# Current transient of one hemispherical nucleus: response to bath, potential and shape

## Model and premises

The model stands for one Cu nucleus on TiN in a dilute pyrophosphate bath.

- The substrate is an infinite inert plane that no flux crosses.
- The nucleus is a hemisphere of radius $a(t)$ and molar volume $V_m$, with $a(0)=0$.
- One dissolved complex carries the metal. Its bulk concentration is $c$, its diffusion coefficient is $D$, and it takes $z$ electrons per deposited atom.
- Transport is by diffusion alone, with no migration and the liquid at rest.
- Diffusion limit: the local concentration $C$ vanishes on the nucleus.
- Diffusion is quasi-steady, with $cV_m\ll1$.
- The current $I$ is the deposition current, counted positive. $F$ is the Faraday constant and $R$ the gas constant.

## The transient

At distance $r$ from the centre, $C=c(1-a/r)$ solves Laplace's equation, vanishes at $r=a$ and tends to $c$ far away. Its gradient is radial, so no flux crosses the plane. The flux density $Dc/a$ acts on the area $2\pi a^2$:

$$I=2\pi zFDc\,a. \tag{1}$$

The volume balance $2\pi a^2\dot a=V_mI/(zF)$ gives $a\dot a=DcV_m$. Integrating and inserting in (1),

$$a=(2DcV_mt)^{1/2},\qquad I=\pi zF(2Dc)^{3/2}V_m^{1/2}t^{1/2}. \tag{2}$$

The deposited charge is $Q=\tfrac23It$. The diffusion time over one radius is $a^2/D=2cV_mt\ll t$, consistent with the quasi-steady premise.

**Reference case.** Take $c$ = 10 mol/m³, temperature $T$ = 293 K and observation time $t_0$ = 0.1 s. Assume $z$ = 2, $D$ = 5 × 10⁻⁶ cm²/s and $V_m$ = 7 cm³/mol. All results below are those of this model. Then $cV_m$ = 7.00 × 10⁻⁵, and at $t_0$

- the radius is 83.7 nm,
- the current is $I_0$ = 0.507 nA,
- the charge is $Q_0$ = 33.8 pC.

## Question

Each change below holds from $t=0$, with everything else fixed. In which direction, and by what factor, does the current at $t_0$ change? How long does it take to deposit $Q_0$?

**(a)** The concentration is doubled.

**(b)** The complex is replaced by one with half the diffusion coefficient.

**(c)** The cathodic overpotential is reduced to the magnitude $\eta$ = 20 mV, measured from the equilibrium potential of the bulk metal in the bath. Assume Nernst equilibrium at the nucleus, uniform free ligand concentration and activity coefficients, and no shift of potential with curvature.

**(d)** The bath is warmed by $\Delta T$ = 20 K at fixed $c$. Assume $D\propto e^{-E/RT}$ with $E$ = 20 kJ/mol. For the linear expansion coefficient of Cu take $\alpha$ = 16.5 ppm/K (compiled value, Kaye and Laby), held constant over the interval.

**(e)** The nucleus does not wet the substrate and grows as a full sphere touching the plane.

## Prediction by reasoning

At fixed time, (2) gives

$$\delta\ln I=\tfrac32\,\delta\ln(Dc)+\tfrac12\,\delta\ln V_m. \tag{3}$$

One power of $Dc$ is the supply at a given radius, from (1). The extra half power comes from the radius reached.

**(a) Up.** The supply per unit radius doubles and the radius grows by $\sqrt2$. The factor is $2\sqrt2$.

**(b) Down.** The supply per unit radius halves and the radius shrinks by $\sqrt2$. The factor is $1/(2\sqrt2)$.

**(c) Down.** The Nernst equation leaves a surface concentration $c_s=ce^{-u}$, with $u=zF\eta/RT$ = 1.58. The difference $c-c_s$ now drives diffusion. To first order in $e^{-u}$, (3) predicts a fractional loss of $\tfrac32e^{-u}$, or 31 %.

**(d) Up.** Both $D$ and $V_m$ increase. With $\delta\ln V_m=3\alpha\Delta T$, to first order in $\Delta T$,

$$\delta\ln I=\frac32\,\frac{E\,\Delta T}{RT^2}+\frac32\,\alpha\,\Delta T.$$

The diffusion term is 0.84 and the expansion term is 4.9 × 10⁻⁴. Diffusion dominates, and the estimated factor is 2.3.

**(e) Up, by less than a factor of 2.** Reflect the nucleus in the plane. The uptake, in moles per unit time, is proportional to the electrostatic capacitance of the doubled body, since both follow from the same Laplace problem.

- The doubled hemisphere is a sphere, which has the least capacitance at given volume (Poincaré–Faber–Szegő theorem). At equal volume the new shape therefore multiplies the uptake by some $k>1$.
- A touching sphere of radius $a$ fits inside a hemisphere of radius $2a$, while the hemisphere of equal volume has radius $2^{1/3}a$. An enclosing body has the larger capacitance, so $k<2^{2/3}$.
- In the balance for the volume, $k$ acts as a factor on $D$. The current changes by $k^{3/2}$, which lies between 1 and 2.

## Calculation

**(a), (b).** Insert $2c$ or $D/2$ in (2).

**(c).** The profile becomes $C=c-(c-c_s)a/r$, so $c-c_s$ replaces $c$ in (1) and (2):

$$I/I_0=(1-e^{-u})^{3/2}.$$

The loss is 29 %. The ratio rises towards 1 as $\eta$ grows, so no overpotential lifts the current above (2). A fraction $f$ of the limit is reached at

$$\eta_f=-\frac{RT}{zF}\ln\left(1-f^{2/3}\right).$$

For $f$ = 0.99 this is 63.2 mV.

**(d).** Inserting the changed $D$ and $V_m$ in (2),

$$\frac{I}{I_0}=\exp\left[\frac{3E}{2R}\left(\frac1T-\frac1{T+\Delta T}\right)\right](1+\alpha\Delta T)^{3/2}.$$

This is below the first-order estimate, which has $T^2$ in place of $T(T+\Delta T)$.

**(e).** Place image sources of strength $q_n=(-1)^{n+1}a/n$ on the axis at heights $\pm a/n$, with $n=1,2,\dots$ Let $d_n^\pm$ be the distances from them to the field point, and set

$$C=c\left[1-\sum_{n=1}^\infty q_n\left(\frac1{d_n^+}+\frac1{d_n^-}\right)\right].$$

By symmetry no flux crosses the plane. On the sphere, at height $y$,

$$\frac{|q_n|}{d_n^-}=\frac{|q_{n+1}|}{d_{n+1}^+}=\frac{a}{\sqrt{a^2+2n(n+1)ay}}.$$

These terms cancel in pairs and leave $q_1/d_1^+=1$, so $C=0$ there. The sources inside the sphere draw the uptake $4\pi Dc\sum q_n=4\pi Dc\,a\ln2$. The balance $4\pi a^2\dot a=4\pi DcV_ma\ln2$ then gives

$$a=(2DcV_mt\ln2)^{1/2},\qquad I/I_0=2(\ln2)^{3/2}.$$

Hence $k=2^{2/3}\ln2$ = 1.10, within the predicted bounds. The radius is smaller than in the reference case although the current is larger.

**Time to deposit $Q_0$.** In every case $Q\propto t^{3/2}$, so this time is $t_Q=t_0(I_0/I)^{2/3}$, with $I$ taken at $t_0$.

| Case | $a(t_0)$ / nm | $I(t_0)$ / nA | $I/I_0$ | $t_Q$ / ms |
|---|---|---|---|---|
| Reference | 83.7 | 0.507 | 1 | 100 |
| (a) $c$ doubled | 118 | 1.43 | 2.83 | 50 |
| (b) $D$ halved | 59.2 | 0.179 | 0.354 | 200 |
| (c) smaller overpotential | 74.6 | 0.359 | 0.709 | 126 |
| (d) warmer bath | 109 | 1.11 | 2.20 | 59.2 |
| (e) touching sphere | 69.7 | 0.585 | 1.15 | 90.9 |

All five changes keep $I\propto t^{1/2}$ and alter the prefactor. Applied together, (a) and (b) cancel, because (2) contains $D$ and $c$ as a product.

The plot below shows the reference transient and the five changed ones on logarithmic axes, with $\eta$ = 20 mV in (c), $\Delta T$ = 20 K in (d) and everything else at its reference value. The lines are parallel with slope 1/2, so the factors found at $t_0$ = 100 ms hold at every time shown. Cases (a) and (b) lie equally far above and below the reference, and the change of shape (e) moves the current least.

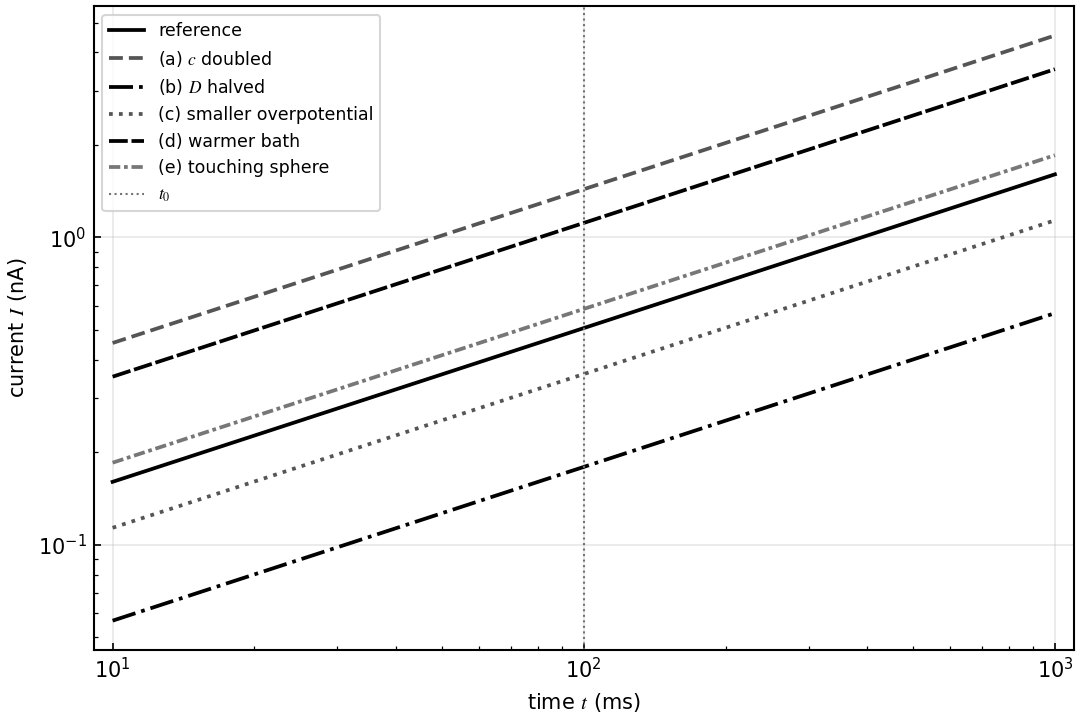

## Effect of the quasi-steady premise on (a)

Doubling $c$ also doubles the small parameter $cV_m$. To size the effect, keep the time derivative in the diffusion equation for the hemisphere. With $\xi=r/(2\sqrt{Dt})$ and $a=2\lambda\sqrt{Dt}$, the solution is

$$C=c\left[1-\frac{G(\xi)}{G(\lambda)}\right],\qquad G(\xi)=\frac{e^{-\xi^2}}{\xi}-\sqrt\pi\,\operatorname{erfc}\xi.$$

Since $G'=-e^{-\xi^2}/\xi^2$, the growth condition $\dot a=V_mD\,\partial_rC$ at $r=a$ becomes

$$cV_m=2\lambda^2\left[1-\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erfc}\lambda\right]. \tag{4}$$

The leading order, $\lambda^2=cV_m/2$, returns (2). The current scales as $a^3/t$, so it exceeds (2) by the factor

$$\left(\frac{\lambda}{\sqrt{cV_m/2}}\right)^3\approx1+3\sqrt{\frac{\pi cV_m}{8}},$$

where the bracket in (4) has been expanded to first order in $\lambda$.

Solving (4) numerically gives an excess of 1.6 % in the reference case and 2.3 % at doubled concentration. The response factor for (a) thus moves from 2.83 to 2.85.